Student: I have charged vacancies in intrinsic silicon. Their concentrations at temperature T were computed with band edges E_V and E_C taken from a cooler crystal. At T the gap is smaller by D. Why not just put the smaller gap into the answer?

Lecturer: Because D alone does not say where the edges went. Let E_V rise by fD and E_C fall by (1 − f)D. Both predictions are for the same T, one with the old edges and one with the shifted edges. The claim is that the concentration c_q of vacancies with charge q (in units of the elementary charge) is multiplied by

  exp[q(1 − f)D/kT] at fixed electron density n,
  exp[−q f D/kT] at fixed hole density p,
  exp[−q(f − 1/2)D/kT] in the intrinsic crystal, where n = p.

Student: The zero of energy is arbitrary, so f must be arbitrary too.

Lecturer: The zero is pinned by the defect. Let G_q be the free energy to make one vacancy of charge q at a given site, with the removed atom put into its reservoir and q electrons put at the energy zero. For negative q, |q| electrons are taken from there. With the electrons at the Fermi level E_F instead, the cost is G_q + qE_F. If you move the zero up by s, E_F reads lower by s, and G_q must read higher by qs. So for q ≠ 0, demanding that G_q keep its value leaves no freedom in the zero. The shifts fD and (1 − f)D are measured on that scale.

FIRST DERIVATION: FOLLOW THE FERMI LEVEL

Student: Then start from the vacancy, not from the bands.

Lecturer: Treat the lattice sites as independent, N_s per volume. A site is either filled, with weight 1, or a vacancy of charge q, with weight

  w_q = g_q exp[−(G_q + qE_F)/kT],

where g_q is the degeneracy. The probability of charge state q is w_q/(1 + Σw), the sum running over all charge states. For dilute vacancies, Σw ≪ 1, this gives

  c_q = N_s g_q exp[−(G_q + qE_F)/kT].

With N_s, g_q, G_q and T unchanged, a Fermi-level shift ΔE_F multiplies c_q by exp(−qΔE_F/kT).

Student: You moved the band edges, not the Fermi level. Why should E_F move at all?

Lecturer: Because something is held fixed, and that decides it. Suppose it is n. Let the conduction band shift rigidly, so that its density of states is a function ρ(E − E_C) of unchanged form. With u = E − E_C,

  n = ∫ ρ(u) / {1 + exp[(u + E_C − E_F)/kT]} du.

The right side depends on the edges through E_F − E_C alone, and it rises strictly with that difference. Fixed n therefore means fixed E_F − E_C. The Fermi level follows E_C down, ΔE_F = −(1 − f)D, and the factor is exp[q(1 − f)D/kT].

Student: And for fixed p I swap the bands?

Lecturer: Yes. The same argument for holes fixes E_F − E_V, so ΔE_F = +fD and the factor is exp[−q f D/kT].

Student: In an intrinsic crystal neither density is fixed.

Lecturer: There the condition is n = p. For nondegenerate carriers with effective densities of states N_C and N_V,

  N_C exp[−(E_C − E_F)/kT] = N_V exp[−(E_F − E_V)/kT],

which gives

  E_F = (E_C + E_V)/2 + (kT/2) ln(N_V/N_C).

With N_C and N_V unchanged, E_F moves with the midpoint of the gap:

  ΔE_F = [fD − (1 − f)D]/2 = (f − 1/2)D.

The factor is exp[−q(f − 1/2)D/kT].

SECOND DERIVATION: COUNT PARTICLES, WITH NO FERMI LEVEL

Student: All of that rests on E_F. Can you get the result without it?

Lecturer: Take a box of volume V and write its free energy in terms of particle numbers. A dilute species i with N_i particles, M_i available states and energy or free energy ε_i per particle has M_i^N_i/N_i! arrangements. Stirling's formula for large N_i gives

  F_i = N_i [ε_i + kT(ln(N_i/M_i) − 1)],
  ∂F_i/∂N_i = ε_i + kT ln(N_i/M_i).

For vacancies, ε = G_q and M = g_q N_s V. For electrons, ε = E_C and M = N_C V. For holes, ε = −E_V and M = N_V V.

Student: What fixes the number of neutral vacancies?

Lecturer: Exchange of atoms with the reservoir. Making one more neutral vacancy must leave F unchanged to first order:

  G_0 + kT ln[c_0/(g_0 N_s)] = 0.

No band edge appears, so c_0 keeps its value. Now ionise a neutral vacancy:

  D⁰ → D^q + q e⁻.

For negative q, this reaction consumes |q| electrons. At the minimum of F,

  G_q − G_0 + qE_C + kT ln{[c_q/(g_q N_s)] (n/N_C)^q / [c_0/(g_0 N_s)]} = 0,

and therefore

  c_q n^q / c_0 = (g_q/g_0) N_C^q exp[−(G_q − G_0 + qE_C)/kT].

Lowering E_C by (1 − f)D multiplies the right side by exp[q(1 − f)D/kT]. Since c_0 is unchanged, that is the factor for c_q at fixed n.

Student: For fixed p you would need another reaction.

Lecturer: Pair creation supplies it. Its minimum condition is

  E_C − E_V + kT ln[np/(N_C N_V)] = 0,

so np = N_C N_V exp[−(E_C − E_V)/kT]. The smaller gap multiplies np by exp(D/kT). At fixed p, all of this increase goes into n, and n^q grows by exp(qD/kT). Dividing by it,

  exp[q(1 − f)D/kT] · exp(−qD/kT) = exp[−q f D/kT].

In the intrinsic crystal n = p, so n grows by the square root, exp(D/2kT):

  exp[q(1 − f)D/kT] · exp(−qD/2kT) = exp[−q(f − 1/2)D/kT].

All three factors agree with the first derivation.

NUMBERS FOR A MODEL OF INTRINSIC SILICON

Student: My instinct is still to use the fixed-n factor and set n = n_i, the intrinsic density.

Lecturer: Test it. Start from the silicon gap of 1.12 eV at 300 K (compiled value, Wing 2021). Go to T = 1200 K with an assumed shrinkage D = 0.3 eV and an assumed fraction f = 0.7. The model gap is then 0.82 eV. Assume also N_C = 2 × 10²⁰ cm⁻³ and N_V = 1.5 × 10²⁰ cm⁻³ at T. In this model n_i rises from 7.70 × 10¹⁷ to 3.29 × 10¹⁸ cm⁻³, a factor of 4.27. So n_i is not fixed.

For q = +1, the fixed-n factor is 2.39. Dividing by the growth of n_i gives 0.560, the intrinsic factor. Your instinct would predict more positive vacancies, while the model has fewer.

Student: And the other charges?

Lecturer: If the model vacancy has charge states from −2 to +2, the multipliers are:

  q = −2: fixed n 0.175; fixed p 58.1; intrinsic 3.19
  q = −1: fixed n 0.419; fixed p 7.62; intrinsic 1.79
  q = 0: 1 in all three cases
  q = +1: fixed n 2.39; fixed p 0.131; intrinsic 0.560
  q = +2: fixed n 5.70; fixed p 0.0172; intrinsic 0.313

In each row, the intrinsic factor is the square root of the product of the other two, because the midpoint shift is the mean of the two edge shifts.

Student: So if both edges move equally, the intrinsic concentrations do not notice?

Lecturer: Correct. For f = 1/2 the midpoint stays put, and the intrinsic factor is 1 for every q. At fixed n or fixed p the factors are then exp(qD/2kT) and exp(−qD/2kT).

The factor multiplying c_q for q = +1 is plotted here against f, with T = 1200 K and D = 0.3 eV held fixed. All three factors fall as f grows, but at fixed n the factor never drops below 1 and at fixed p it never exceeds 1. Only the intrinsic factor crosses 1, at f = 1/2, so the same smaller gap can mean more positive vacancies or fewer.

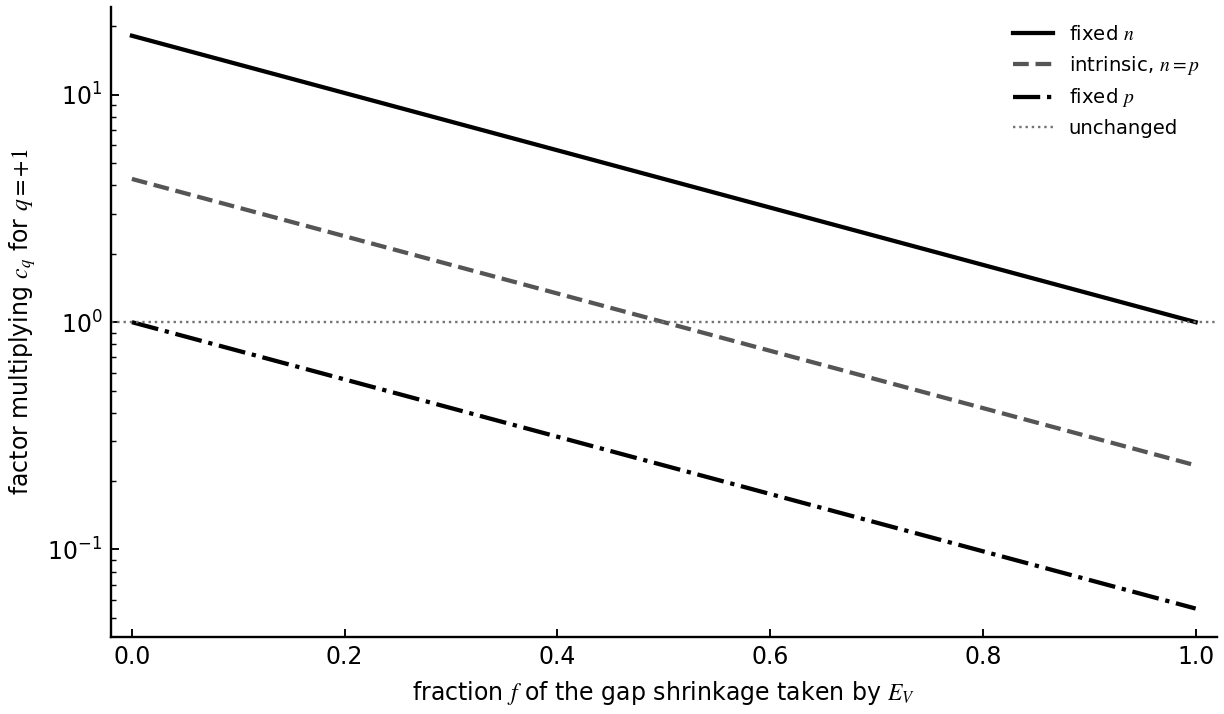

WHAT EACH ROUTE ASSUMES

Student: Which premises do the two routes share?

Lecturer: Both take dilute, independent vacancies in equilibrium with the atom reservoir. Both keep T, N_s, g_q and G_q the same in the two predictions. In the intrinsic case, both use n = p, which leaves the charge of vacancies and dopants out of the neutrality condition, and both use nondegenerate carriers with unchanged N_C and N_V.

Student: And where do they differ?

Lecturer: The first route assumes one Fermi level shared by vacancies and bands. At fixed n or p it needs a rigid shift of the band concerned, but not nondegenerate carriers. The second route never introduces a Fermi level. It assumes equilibrium of ionisation and, for fixed p and the intrinsic case, of pair creation. As written, it counts carriers as dilute particles, so it needs nondegenerate carriers and unchanged effective densities of states at fixed n and fixed p as well.